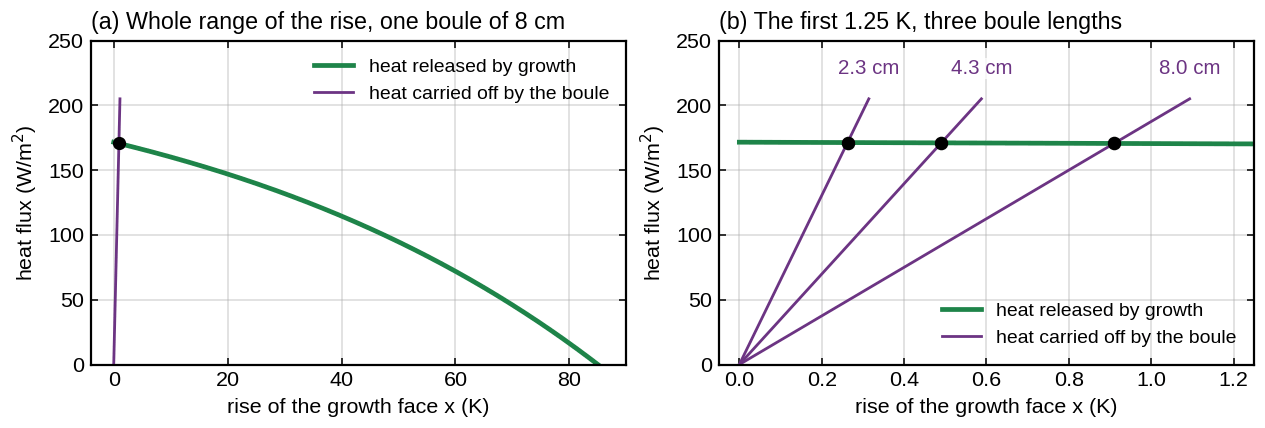

**Problem.** In a model of silicon carbide growth from vapour, the back of the boule is held at 2320 K. Heat released at the growth face leaves only by conduction through the boule (conductivity $k = 15$ W/(m K)); other heat flows are left out. How long must the boule be for this self-heating to halve the growth rate?

**Step 1: the green curve, panel (a).** Heat release is proportional to growth rate, so this curve also shows how growth slows as the face warms by $x$. It reaches zero where the face is as hot as the vapour source.

**Step 2: the purple line.** A boule of length $h$ conducts a flux $q = kx/h$. Steady growth needs release and removal to be equal: the black dot.

**Step 3: panel (b).** A longer boule gives a shallower line, and the dot slides right. Because green is almost level here, $q$ barely changes and $x$ grows in proportion to $h$. Check this with the dots for 4.3 and 8.0 cm.

**Step 4: halve the rate.** Green starts near 172 W/m², so find 86 W/m² on it in panel (a) and read $x$ below. The purple line must pass through that point:

$$h = \frac{kx}{q} = \frac{15\,x}{86}$$

With $x$ in kelvin, your reading should give between 9 and 10 **metres**.

Run time: the calculation behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
